\section*{Quasiparticle factorisation of the $l$ shell}

The states of a shell of equivalent electrons can be written as products of four identical factors, each of dimension $2^l$, together with one label that takes four values. We derive this factorisation from the anticommutation rules and find the angular momentum that each factor carries. We then use it to obtain the highest-spin terms of $\mathrm p^N$ for nitrogen and its neighbours.

\subsection*{1. Premises and conventions}

A shell consists of the $4l+2$ spin orbitals that share one radial function and one integer orbital angular momentum $l\ge 1$. The letters p, d and f stand for $l=1$, 2 and 3. A spin orbital is labelled by its orbital projection $m=-l,\dots,l$ and its spin projection $\sigma=\uparrow,\downarrow$. Angular momenta are measured in units of $\hbar$, and sums over orbital indices run from $-l$ to $l$ unless other limits are shown.

The operator $a^\dagger_{m\sigma}$ creates an electron in a spin orbital, and its adjoint $a_{m\sigma}$ removes one. With the notation $\{A,B\}=AB+BA$ and $[A,B]=AB-BA$, Fermi statistics is expressed by
\begin{equation}\label{eq:car}
\{a_{m\sigma},a^\dagger_{m'\sigma'}\}=\delta_{mm'}\delta_{\sigma\sigma'},\qquad
\{a_{m\sigma},a_{m'\sigma'}\}=\{a^\dagger_{m\sigma},a^\dagger_{m'\sigma'}\}=0 .
\end{equation}
The empty shell is $|0\rangle$. The electron numbers of the two spin projections are $N_\uparrow$ and $N_\downarrow$, and $N=N_\uparrow+N_\downarrow$. Each spin orbital is empty or occupied, so a basis state is specified by $4l+2$ bits. The Fock space $\mathcal F$, which holds the states of all electron numbers together, therefore has dimension $2^{4l+2}$.

A spin-independent one-electron quantity with matrix $X_{mm'}$ acts on $\mathcal F$ as
\begin{equation}\label{eq:onebody}
\hat X=\hat X_\uparrow+\hat X_\downarrow,\qquad
\hat X_\sigma=\sum_{m,m'}X_{mm'}\,a^\dagger_{m\sigma}a_{m'\sigma}.
\end{equation}
The orbital angular momentum operators $L_z$ and $L_\pm=L_x\pm iL_y$ arise in this way from matrices $\ell_z$ and $\ell_\pm$. With Condon--Shortley phases their nonzero elements are
\begin{equation}\label{eq:ell}
(\ell_z)_{mm}=m,\qquad
(\ell_+)_{m+1,m}=(\ell_-)_{m,m+1}=c_m=\sqrt{l(l+1)-m(m+1)} .
\end{equation}
A set of $2l+1$ operators $T_k$ is called a tensor of rank $l$ if it rotates like the orbitals, that is, if
\begin{equation}\label{eq:tensor}
[\hat X,T_k]=\sum_m X_{mk}T_m\qquad\text{for }X=\ell_z,\ \ell_+,\ \ell_- .
\end{equation}
A term ${}^{2S+1}L$ is a set of $(2S+1)(2L+1)$ states with total spin $S$ and total orbital angular momentum $L$, and with projections $M_S$ and $M_L$. In term symbols the upright letters S and P stand for $L=0$ and $L=1$.

\subsection*{2. The rotation algebra in $2l+1$ dimensions}

Define the matrix $G_{mm'}=(-1)^{l-m}\delta_{m,-m'}$. It is symmetric because $m$ is an integer, and $G^2=1$, so it defines a nondegenerate scalar product on the $2l+1$ orbitals. The infinitesimal transformations that preserve this product obey $X^{\mathsf T}G+GX=0$, or in components
\begin{equation}\label{eq:so}
X_{-m',-m}=-(-1)^{m+m'}X_{mm'} .
\end{equation}
These matrices form the Lie algebra of the rotation group $\mathrm{SO}(2l+1)$, taken here with complex coefficients. The condition says that $GX$ is antisymmetric, so there are $l(2l+1)$ independent generators.

Setting $m'=m$ gives $X_{-m,-m}=-X_{mm}$, so each such matrix has zero trace. The matrix $\ell_z$ satisfies Eq.~\eqref{eq:so} by inspection, and $\ell_\pm$ satisfy it because $c_{-m-1}=c_m$. From here on, $X$ and $Y$ denote matrices that obey Eq.~\eqref{eq:so}.

\subsection*{3. Four anticommuting sets of operators}

Removing an electron with projection $-m$ changes $M_L$ by $+m$, as does adding an electron with projection $m$. We accordingly define
\begin{equation}\label{eq:tilde}
\tilde a_{m\sigma}=(-1)^{l-m}a_{-m,\sigma},
\end{equation}
where, by convention, the spin label is left unchanged. Equation~\eqref{eq:car} then gives $\{a^\dagger_{m\sigma},\tilde a_{m'\sigma'}\}=\delta_{\sigma\sigma'}G_{mm'}$. The quasiparticle operators are the sums and differences at fixed spin projection:
\begin{equation}\label{eq:qp}
\begin{aligned}
\lambda_m&=\frac{a^\dagger_{m\uparrow}+\tilde a_{m\uparrow}}{\sqrt2}, &\qquad
\mu_m&=\frac{a^\dagger_{m\uparrow}-\tilde a_{m\uparrow}}{\sqrt2},\\
\nu_m&=\frac{a^\dagger_{m\downarrow}+\tilde a_{m\downarrow}}{\sqrt2}, &\qquad
\xi_m&=\frac{a^\dagger_{m\downarrow}-\tilde a_{m\downarrow}}{\sqrt2}.
\end{aligned}
\end{equation}
The transformation is invertible, since $a^\dagger_{m\uparrow}=(\lambda_m+\mu_m)/\sqrt2$ and $a^\dagger_{m\downarrow}=(\nu_m+\xi_m)/\sqrt2$. Let $\theta$ stand for any of the four species, and let $\varepsilon_\theta$ be the sign in its definition: $+1$ for $\lambda$ and $\nu$, and $-1$ for $\mu$ and $\xi$.

Two species of opposite spin anticommute by Eq.~\eqref{eq:car}. For two species of the same spin, the two cross terms in the anticommutator add up to $\tfrac12(\varepsilon_\theta+\varepsilon_{\theta'})G_{mm'}$, which vanishes when the signs differ. Hence
\begin{equation}\label{eq:anti}
\{\theta_m,\theta'_{m'}\}=\delta_{\theta\theta'}\,\varepsilon_\theta\,(-1)^{l-m}\delta_{m,-m'} .
\end{equation}
The four species thus anticommute with one another. Taking the adjoint of Eq.~\eqref{eq:qp} and using Eq.~\eqref{eq:tilde} gives
\begin{equation}\label{eq:adj}
\theta^\dagger_m=\varepsilon_\theta(-1)^{l-m}\theta_{-m},
\end{equation}
and combining the last two equations gives
\begin{equation}\label{eq:qcar}
\{\theta_m,\theta'^{\,\dagger}_{m'}\}=\delta_{\theta\theta'}\delta_{mm'} .
\end{equation}

For $m>0$, the $\theta_m$ therefore obey the rules of $l$ fermion creation operators. By Eq.~\eqref{eq:adj}, the components with $m<0$ are, up to sign, the matching annihilation operators. The component with $m=0$ is its own adjoint up to a sign:
\begin{equation}\label{eq:zero}
\theta_0^\dagger=\eta_\theta\theta_0,\qquad
\eta_\theta=\varepsilon_\theta(-1)^l,\qquad
\theta_0\theta_0^\dagger=\theta_0^\dagger\theta_0=\tfrac12 .
\end{equation}

\subsection*{4. Each species generates $\mathrm{SO}(2l+1)$}

For each species and each matrix $X$, define
\begin{equation}\label{eq:gen}
X_\theta=\tfrac12\sum_{m,m'}X_{mm'}\,\theta_m\theta^\dagger_{m'} .
\end{equation}

\paragraph{The four parts add up to the electron operator.}
In the sum of the $\lambda$ and $\mu$ products the cross terms cancel. With the label $\uparrow$ suppressed,
\begin{equation}\label{eq:pair}
\begin{aligned}
\lambda_m\lambda^\dagger_{m'}+\mu_m\mu^\dagger_{m'}
&=a^\dagger_m a_{m'}+\tilde a_m\tilde a^\dagger_{m'}\\
&=a^\dagger_m a_{m'}+\delta_{mm'}-(-1)^{m+m'}a^\dagger_{-m'}a_{-m}.
\end{aligned}
\end{equation}
Multiply by $\tfrac12X_{mm'}$ and sum. The first term gives $\tfrac12\hat X_\uparrow$, and the second gives half the trace of $X$, which is zero. By Eq.~\eqref{eq:so}, the third becomes $\tfrac12\sum X_{-m',-m}\,a^\dagger_{-m'}a_{-m}$, which is again $\tfrac12\hat X_\uparrow$. The same steps apply to spin down, so
\begin{equation}\label{eq:sum}
\hat X_\uparrow=X_\lambda+X_\mu,\qquad \hat X_\downarrow=X_\nu+X_\xi .
\end{equation}

\paragraph{Each part rotates its own species.}
Apply the identity $[AB,C]=A\{B,C\}-\{A,C\}B$ to Eq.~\eqref{eq:gen}. If $C$ belongs to another species, both anticommutators vanish. If it belongs to the same species, Eqs.~\eqref{eq:anti} and \eqref{eq:qcar} give
\begin{equation}\label{eq:step}
[X_\theta,\theta_k]=\tfrac12\sum_m X_{mk}\theta_m
-\tfrac12\,\varepsilon_\theta(-1)^{l-k}\sum_{m'}X_{-k,m'}\theta^\dagger_{m'} .
\end{equation}
In the second sum, insert Eq.~\eqref{eq:adj} and put $m'=-m$. The coefficient of $\theta_m$ becomes $-\tfrac12(-1)^{k+m}X_{-k,-m}$, which equals $\tfrac12X_{mk}$ by Eq.~\eqref{eq:so}. The two halves add, and
\begin{equation}\label{eq:action}
[X_\theta,\theta'_k]=\delta_{\theta\theta'}\sum_m X_{mk}\theta_m,\qquad
[X_\theta,\theta'^{\,\dagger}_k]=-\delta_{\theta\theta'}\sum_m X_{km}\theta^\dagger_m .
\end{equation}
The second relation follows from the first by Eqs.~\eqref{eq:adj} and \eqref{eq:so}. Summing the first relation over $\theta$ and using Eq.~\eqref{eq:sum} reproduces Eq.~\eqref{eq:tensor}. Each of $\lambda$, $\mu$, $\nu$ and $\xi$ is therefore a tensor of rank $l$.

\paragraph{The parts form four commuting algebras.}
Commute $X_\theta$ with the product $\theta_m\theta^\dagger_{m'}$ inside $Y_\theta$, one factor at a time. By Eq.~\eqref{eq:action}, the first factor produces the matrix $XY$ and the second produces $-YX$. Thus
\begin{equation}\label{eq:algebra}
[X_\theta,Y_{\theta'}]=\delta_{\theta\theta'}\,\bigl([X,Y]\bigr)_\theta .
\end{equation}
Each species generates its own copy of the algebra of $\mathrm{SO}(2l+1)$, and the four copies commute. Choosing $X=\ell_z,\ell_\pm$ gives four commuting angular momenta with
\begin{equation}\label{eq:Lsum}
\mathbf L=\mathbf L_\lambda+\mathbf L_\mu+\mathbf L_\nu+\mathbf L_\xi .
\end{equation}

\subsection*{5. Factorising the states}

Operators that act on different factors of a product space commute, whereas the four tensors anticommute. To obtain commuting sets we attach the $m=0$ component to each of the others:
\begin{equation}\label{eq:b}
b^\dagger_{\theta m}=\sqrt2\,\theta_m\theta_0^\dagger,\qquad
b_{\theta m}=\sqrt2\,\theta_0\theta_m^\dagger,\qquad m=1,\dots,l .
\end{equation}
Exchanging two of these operators of different species involves four sign changes, so they commute. Within one species, $\theta_0$ anticommutes with the components of nonzero $m$, and Eq.~\eqref{eq:zero} gives, for $m,m'>0$,
\begin{equation}\label{eq:bprod}
\begin{gathered}
b^\dagger_{\theta m}b_{\theta m'}=\theta_m\theta^\dagger_{m'},\qquad
b_{\theta m'}b^\dagger_{\theta m}=\theta^\dagger_{m'}\theta_m,\\
b^\dagger_{\theta m}b^\dagger_{\theta m'}=-\eta_\theta\,\theta_m\theta_{m'} .
\end{gathered}
\end{equation}
It follows that $\{b_{\theta m'},b^\dagger_{\theta m}\}=\delta_{mm'}$ and $\{b^\dagger_{\theta m},b^\dagger_{\theta m'}\}=0$. Each species thus has $l$ fermion modes, with commuting occupation numbers $n_{\theta m}=b^\dagger_{\theta m}b_{\theta m}$ equal to 0 or 1. Its $2^l$ occupation patterns span a space that we call $\Delta_\theta$.

\paragraph{The quasiparticle vacua.}
A quasiparticle vacuum is a state annihilated by all $4l$ operators $b_{\theta m}$. Since $\theta_0$ is invertible, this is the same as being annihilated by all $\theta^\dagger_m$ with $m>0$. Taking sums and differences, the state must be annihilated by $a_{m\sigma}$ and by $a^\dagger_{-m,\sigma}$ for each $m>0$ and both spins. All orbitals of positive $m$ are therefore empty, and all orbitals of negative $m$ are filled.

The two spin orbitals with $m=0$ are left free, so the vacua span a space $\mathcal V$ of dimension 4. In its four basis states, each of $N_\uparrow$ and $N_\downarrow$ equals $l$ or $l+1$. These states realise the four combinations of the number parities $(-1)^{N_\uparrow}$ and $(-1)^{N_\downarrow}$, once each.

\paragraph{Counting the states.}
Apply to each of the four vacua each product of distinct operators $b^\dagger_{\theta m}$, taken in a fixed order. States with different occupation patterns are orthogonal, because they differ in an eigenvalue of some $n_{\theta m}$. For equal patterns, the anticommutation rules reduce the overlap to that of the two vacua. We obtain $4\cdot2^{4l}$ orthonormal states, which is the dimension of $\mathcal F$, so they form a basis:
\begin{equation}\label{eq:main}
\mathcal F=\mathcal V\otimes\Delta_\lambda\otimes\Delta_\mu\otimes\Delta_\nu\otimes\Delta_\xi,
\qquad 2^{4l+2}=4\,(2^l)^4 .
\end{equation}
Each $b^\dagger_{\theta m}$ changes the electron number of its spin by 0 or $\pm2$, so it preserves both parities. The factor 4 therefore records whether $N_\uparrow$ and $N_\downarrow$ are even or odd.

\paragraph{Each factor is a spinor.}
By Eqs.~\eqref{eq:adj}, \eqref{eq:zero}, \eqref{eq:b} and \eqref{eq:bprod}, each generator $X_\theta$ is a polynomial in the $b_{\theta m}$ and $b^\dagger_{\theta m}$ of its own species. It acts on $\Delta_\theta$ and leaves the other factors unchanged. Conversely, $b^\dagger_{\theta m}$ is itself the generator whose matrix has the two nonzero elements $X_{m0}=\sqrt2$ and $X_{0,-m}=-(-1)^m\sqrt2$, and the transposed matrix gives $b_{\theta m}$.

A nonzero subspace invariant under the generators is thus invariant under the $n_{\theta m}$, so it contains a state of definite pattern. The $b_{\theta m}$ and $b^\dagger_{\theta m}$ lead from that pattern to all the others. Hence $\Delta_\theta$ is irreducible.

Now take the diagonal matrix with $+1$ at position $m>0$ and $-1$ at position $-m$. Equations~\eqref{eq:adj} and \eqref{eq:qcar} give $\theta_{-m}\theta^\dagger_{-m}=1-n_{\theta m}$, so its generator is
\begin{equation}\label{eq:weight}
\tfrac12\bigl(\theta_m\theta_m^\dagger-\theta_{-m}\theta^\dagger_{-m}\bigr)=n_{\theta m}-\tfrac12 .
\end{equation}
The eigenvalues of these $l$ commuting generators, called weights, are $(\pm\tfrac12,\dots,\pm\tfrac12)$, with each choice of signs occurring once. The irreducible representation with these weights is, by definition, the spinor of $\mathrm{SO}(2l+1)$. A rotation by $2\pi$ generated by Eq.~\eqref{eq:weight} multiplies it by $-1$, so as a group representation it belongs to the double cover of $\mathrm{SO}(2l+1)$.

The premises used were Eq.~\eqref{eq:car}, an integer $l$ and two spin projections. No Hamiltonian entered, so Eq.~\eqref{eq:main} classifies the states of the shell whatever the interaction between its electrons.

\subsection*{6. The angular momentum of the spinor}

Insert the matrices of Eq.~\eqref{eq:ell} into Eq.~\eqref{eq:gen}. For $\ell_z$, Eq.~\eqref{eq:weight} combines the terms $m$ and $-m$. For $\ell_+$, the terms with coefficients $c_m$ and $c_{-m-1}$ are equal by Eqs.~\eqref{eq:adj} and \eqref{eq:qcar}, which cancels the factor $\tfrac12$. The results are
\begin{equation}\label{eq:Ltheta}
\begin{aligned}
L_{\theta z}&=\sum_{m=1}^{l}m\,\bigl(n_{\theta m}-\tfrac12\bigr),\\
L_{\theta+}&=\sqrt{\frac{l(l+1)}{2}}\;b^\dagger_{\theta1}
+\sum_{m=1}^{l-1}c_m\,b^\dagger_{\theta,m+1}b_{\theta m}.
\end{aligned}
\end{equation}
Mode $m$ contributes $+m/2$ to the projection when occupied and $-m/2$ when empty. The modes are filled independently, so for a variable $q>0$ the generating function of the projections is a product:
\begin{equation}\label{eq:char}
\chi_l(q)=\operatorname{Tr}_{\Delta_\theta}q^{L_{\theta z}}
=\prod_{m=1}^{l}\bigl(q^{m/2}+q^{-m/2}\bigr).
\end{equation}
The coefficient of $q^M$ counts the states of projection $M$. A multiplet of angular momentum $L_\theta$ contributes $q^{L_\theta}+q^{L_\theta-1}+\dots+q^{-L_\theta}$, so the multiplets can be removed one after another, starting from the highest power. Multiplying out gives
\begin{equation}\label{eq:pdf}
\begin{aligned}
\chi_1&=q^{1/2}+q^{-1/2},\\
\chi_2&=q^{3/2}+q^{1/2}+q^{-1/2}+q^{-3/2},\\
\chi_3&=\bigl(q^3+q^2+q+1+q^{-1}+q^{-2}+q^{-3}\bigr)+1 .
\end{aligned}
\end{equation}
The spinor therefore carries $L_\theta=\tfrac12$ for the p shell, $L_\theta=\tfrac32$ for the d shell, and $L_\theta=0$ together with $L_\theta=3$ for the f shell. The dimensions are 2, 4 and $1+7=8$, as $2^l$ requires.

The same function follows from counting electrons directly. Each spin orbital contributes a factor $1+q^m$, the two with $m=0$ give 4, and $(1+q^m)(1+q^{-m})=(q^{m/2}+q^{-m/2})^2$. Hence
\begin{equation}\label{eq:trace}
\operatorname{Tr}_{\mathcal F}q^{L_z}=\prod_{m=-l}^{l}(1+q^m)^2=4\,\chi_l(q)^4,
\end{equation}
which reduces at $q=1$ to the count in Eq.~\eqref{eq:main}.

\subsection*{7. Highest-spin terms}

For a given $N$, the projection $M_S=\tfrac12(N_\uparrow-N_\downarrow)$ is largest when
\begin{equation}\label{eq:high}
N_\uparrow=\min(N,\,2l+1),\qquad N_\downarrow=N-N_\uparrow .
\end{equation}
The spin raising operator annihilates these states, so they have $S=M_S$. They contain each highest-spin term once, with all its values of $M_L$.

In Eq.~\eqref{eq:high}, either the spin-down orbitals are empty or the spin-up orbitals are full. An empty or full set is a single state and so has zero orbital angular momentum. The whole of $\mathbf L$ then comes from the other set, whose two species we call the active pair: $\lambda,\mu$ for $N\le 2l+1$, and $\nu,\xi$ for larger $N$.

The construction of Section 5, applied to the spin-up orbitals alone, gives one copy of $\Delta_\lambda\otimes\Delta_\mu$ for even $N_\uparrow$ and one for odd $N_\uparrow$. The highest-spin terms with $N=0,2,\dots,2l$ therefore contain, taken together, the $L$ values obtained by coupling two spinors. The same holds for $N=1,3,\dots,2l+1$. For the d shell, coupling $\tfrac32$ with $\tfrac32$ gives $L=0,1,2,3$ in each parity.

For the p shell, coupling $\tfrac12$ with $\tfrac12$ gives $L=0$ and $L=1$ in each parity, and it remains to assign electron numbers. Equation~\eqref{eq:Ltheta} reduces to $L_{\theta+}=b^\dagger_{\theta1}$. With the labels $\uparrow$ and $m=1$ dropped from the respective operators,
\begin{equation}\label{eq:bp}
b^\dagger_\lambda=\frac{(a_1^\dagger+a_{-1})(a_0-a_0^\dagger)}{\sqrt2},\qquad
b^\dagger_\mu=\frac{(a_1^\dagger-a_{-1})(a_0+a_0^\dagger)}{\sqrt2}.
\end{equation}
The two vacua are $|v_{\mathrm o}\rangle=a^\dagger_{-1}|0\rangle$ and $|v_{\mathrm e}\rangle=a^\dagger_0a^\dagger_{-1}|0\rangle$. Both have $M_L=-1$, so both belong to $L=1$. The operators in Eq.~\eqref{eq:onebody} conserve $N_\uparrow$, so the entire $L=1$ multiplet has $N_\uparrow=1$ in the odd case and $N_\uparrow=2$ in the even case.

The $L=0$ state of two angular momenta $\tfrac12$ is the antisymmetric combination with one of them raised. Applying Eq.~\eqref{eq:bp} gives
\begin{equation}\label{eq:singlet}
\frac{b^\dagger_\mu-b^\dagger_\lambda}{\sqrt2}\,|v_{\mathrm o}\rangle=a_1^\dagger a_0^\dagger a_{-1}^\dagger|0\rangle,\qquad
\frac{b^\dagger_\lambda-b^\dagger_\mu}{\sqrt2}\,|v_{\mathrm e}\rangle=|0\rangle .
\end{equation}
Thus $L=0$ belongs to $N_\uparrow=3$ and $N_\uparrow=0$. All four cases are summarised by $L(L+1)=N_\uparrow(3-N_\uparrow)$, and the same argument applies to spin down. Since the inactive set contributes zero, the highest-spin term of $\mathrm p^N$ has
\begin{equation}\label{eq:pterm}
L(L+1)=N_\uparrow(3-N_\uparrow)+N_\downarrow(3-N_\downarrow),\qquad
S=\tfrac12(N_\uparrow-N_\downarrow),
\end{equation}
with the occupations of Eq.~\eqref{eq:high}.

\subsection*{8. Numerical illustration: nitrogen and its neighbours}

Consider free carbon, nitrogen and oxygen atoms in a process plasma, with atomic numbers $Z=6$, $7$ and $8$. We model them by the assumed configuration $1\mathrm s^2\,2\mathrm s^2\,2\mathrm p^N$ with $N=Z-4$. The filled s shells carry neither spin nor orbital angular momentum. The p shell has $64$ states, or $16$ for each pair of parities, and $\binom{6}{N}$ of them have $N$ electrons.

Let the states of a term be degenerate at zero field, with spin--orbit coupling left out of the model. A magnetic field $B$ along $z$ is taken to add the energy
\begin{equation}\label{eq:zeeman}
H_B=\mu_{\mathrm B}B\,(L_z+g_sS_z),
\end{equation}
where $\mu_{\mathrm B}$ is the Bohr magneton and the spin factor has the assumed value $g_s=2$. As $M_L$ runs from $-L$ to $L$ and $M_S$ from $-S$ to $S$, the term spreads over the width
\begin{equation}\label{eq:width}
w=w_L+w_S,\qquad w_L=2L\,\mu_{\mathrm B}B,\qquad w_S=2g_sS\,\mu_{\mathrm B}B .
\end{equation}
At $B=1$~T the energy scale is $\mu_{\mathrm B}B=0.0579$~meV. Equations~\eqref{eq:high}, \eqref{eq:pterm} and \eqref{eq:width} then give the following values for the model atoms.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Carbon & Nitrogen & Oxygen\\
\hline
Configuration & $\mathrm p^2$ & $\mathrm p^3$ & $\mathrm p^4$\\
$(N_\uparrow,N_\downarrow)$ & $(2,0)$ & $(3,0)$ & $(3,1)$\\
Active pair & $\lambda,\mu$ & $\lambda,\mu$ & $\nu,\xi$\\
Number parity of the active set & even & odd & odd\\
$L$ & 1 & 0 & 1\\
$S$ & 1 & $3/2$ & 1\\
Highest-spin term & ${}^3\mathrm P$ & ${}^4\mathrm S$ & ${}^3\mathrm P$\\
States in the term & 9 & 4 & 9\\
States in the configuration & 15 & 20 & 15\\
$w_L$ (meV) & 0.1158 & 0 & 0.1158\\
$w_S$ (meV) & 0.2315 & 0.3473 & 0.2315\\
$w$ (meV) & 0.3473 & 0.3473 & 0.3473\\
\hline
\end{tabular}
\end{center}

In nitrogen the two angular momenta $\tfrac12$ of the active pair couple to zero, so the whole width comes from spin. In carbon and oxygen they couple to $L=1$, in opposite number parities, and contribute $0.1158$~meV to the width. Because $L+2S=3$ for each of the three terms, the model gives all three atoms the same total width of $0.3473$~meV.

The spin factor $g_s$ is varied in the figure, which shows the widths of Eq.~\eqref{eq:width} at fixed $B=1$~T. The nitrogen width $3g_s\mu_{\mathrm B}B$ starts from zero, whereas the width $2(1+g_s)\mu_{\mathrm B}B$ of carbon and oxygen starts from the orbital part of $0.1158$~meV and rises more slowly. The two lines cross at the assumed value $g_s=2$, the only one at which the larger spin of nitrogen exactly makes up for its lack of orbital angular momentum.

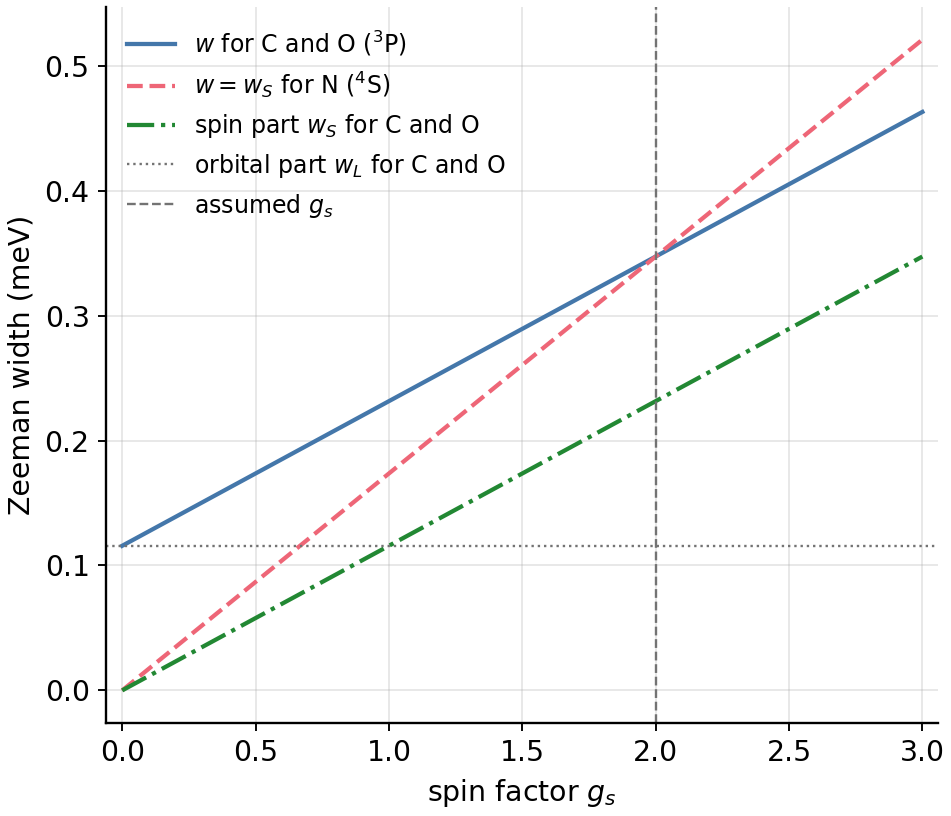

